**Student:** If the surface captures every group III molecule, why should a temperature gradient change the indium fraction $x$ of $\mathrm{Ga}_{1-x}\mathrm{In}_x\mathrm{Sb}$?

**Lecturer:** It changes the arrival rates. Take a steady, stagnant gas film between $z=0$, at temperature $T_0$, and the substrate at $z=L$, at $T_s>T_0$. Put $g=T_s/T_0$ and $\theta=T/T_0=1+(g-1)z/L$. Treat the H₂/N₂ mixture as one carrier of uniform composition. Each metal travels in one dilute species that does not react in the film, with mole fraction $y(0)=y_0$ and $y(L)=0$. Its flux toward the substrate is

$$J=-cD\left(\frac{dy}{dz}+b\,y\,\frac{d\ln T}{dz}\right),\qquad cD=c_0D_0\,\theta^s .$$

Here $c$ is the total number density, $D$ the diffusivity and $b$ the constant thermal diffusion (Soret) factor. Positive $b$ drives the species toward the cold side.

**Student:** That is a continuum problem. How small can the model get?

**Lecturer:** Two basis functions. A power $y=\theta^q$ carries

$$J=-K(q+b)\,\theta^{q+s-1},\qquad K=\frac{c_0D_0(g-1)}{L}.$$

A steady flux is independent of position. This selects $q=-b$, which carries nothing, and $q=1-s$, which carries $-Km$, where $m=1+b-s$. Neither power vanishes at the sink, so for $m\ne0$ we combine them:

$$y=P\theta^{-b}+Q\theta^{1-s},\qquad P+Q=y_0,\qquad Pg^{-b}+Qg^{1-s}=0 .$$

Hence $P=-Qg^m$ and $Q=-y_0/(g^m-1)$, and $J=-KmQ$ becomes

$$\boxed{J=\frac{c_0D_0y_0}{L}\,F,\qquad F=\frac{(g-1)\,m}{g^m-1}.}$$

**Student:** But the Soret term is proportional to $y$, so it vanishes at the sink.

**Lecturer:** There it does. It acts through the profile, whose slope at the sink, $dy/d\theta=-y_0mg^{-s}/(g^m-1)$, depends on $b$.

**Student:** Two functions still look like a truncation.

**Lecturer:** Compare with the general solution. For any temperature profile the flux law reads $d(y\theta^b)/dz=-J\theta^b/(cD)$. Integrating across the film gives

$$J=y_0\left[\int_0^L\frac{\theta^b}{cD}\,dz\right]^{-1}.$$

For our film this means

$$\frac1F=\frac1L\int_0^L\theta^{b-s}\,dz=\frac{g^m-1}{m(g-1)},$$

so the two functions reproduce the flux exactly. At $m=0$, where they coincide, the integral gives $F=(g-1)/\ln g$.

**Student:** Both metals are pushed away. Doesn't that cancel in the composition?

**Lecturer:** Assume that each captured molecule deposits one metal atom, with enough antimony to bind it and no re-evaporation. Then

$$\frac{x}{1-x}=\frac{J_{\rm In}}{J_{\rm Ga}}=\frac{(D_0y_0)_{\rm In}}{(D_0y_0)_{\rm Ga}}\,\frac{F_{\rm In}}{F_{\rm Ga}} .$$

With a common $s$, equal factors $b$ do cancel. Otherwise, since $\theta>1$ inside the film, the integral grows with $b$, and the solid loses the metal with the larger $b$.

**Student:** By how much?

**Lecturer:** Take $T_s$ = 800 K. Assume $T_0$ = 400 K, $L$ = 1 cm, $s$ = 0.7 and an ideal gas at $p$ = 10000 Pa, so $c_0=p/k_BT_0$. The first three rows are assumed model parameters for this carrier mixture.

| | Ga species | In species |
|---|---|---|
| $y_0$ | 6.0 × 10⁻⁵ | 2.0 × 10⁻⁵ |
| $D_0$ (cm²/s) | 3.0 | 2.7 |
| $b$ | 0.8 | 1.1 |
| $m$ | 1.1 | 1.4 |
| $F$, two functions | 0.9619 | 0.8542 |
| $F$, numerical integral | 0.9619 | 0.8542 |
| $J$ (cm⁻² s⁻¹) | 3.14 × 10¹⁴ | 8.35 × 10¹³ |

With $b=0$, both species would have $F$ = 1.30, giving $x$ = 0.231. Thermal diffusion lowers the gallium flux by 26% and the indium flux by 34%. It therefore multiplies $x/(1-x)$ by 0.888 and lowers the model's indium fraction to $x$ = 0.210.

The plot below shows $x$ against $T_s$ for four values of $b_{\rm In}$, with $T_0$ = 400 K, $b_{\rm Ga}$ = 0.8 and the other parameters held fixed. With equal factors $x$ stays at 0.231 whatever the gradient, and all the curves approach this value as $T_s\to T_0$. Otherwise the shift grows as the substrate gets hotter: the solid loses indium if $b_{\rm In}>b_{\rm Ga}$ and gains it if $b_{\rm In}<b_{\rm Ga}$.

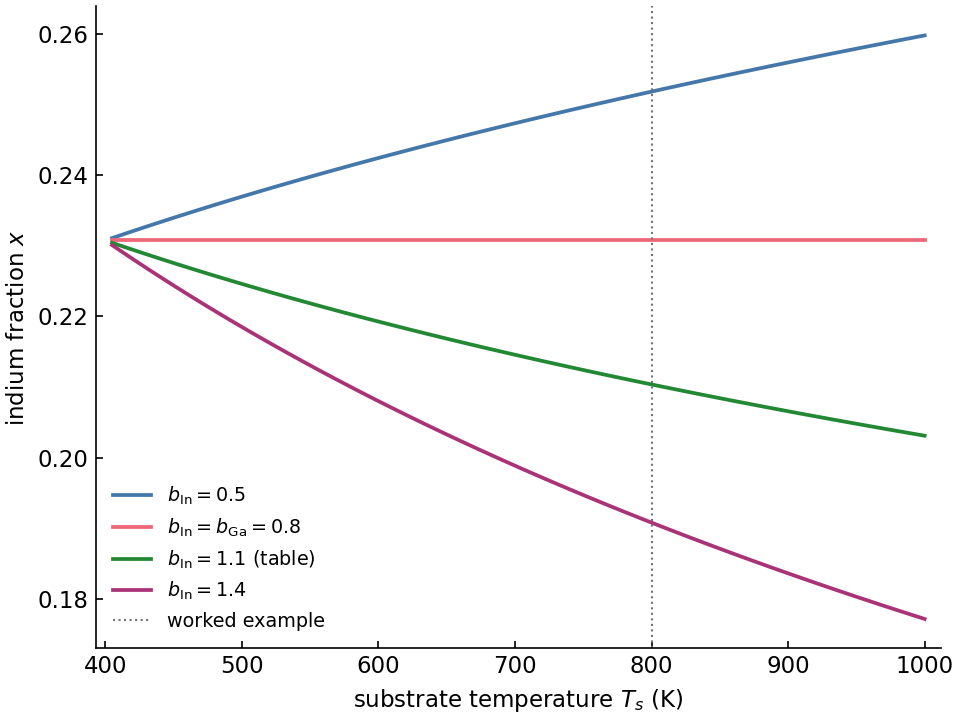

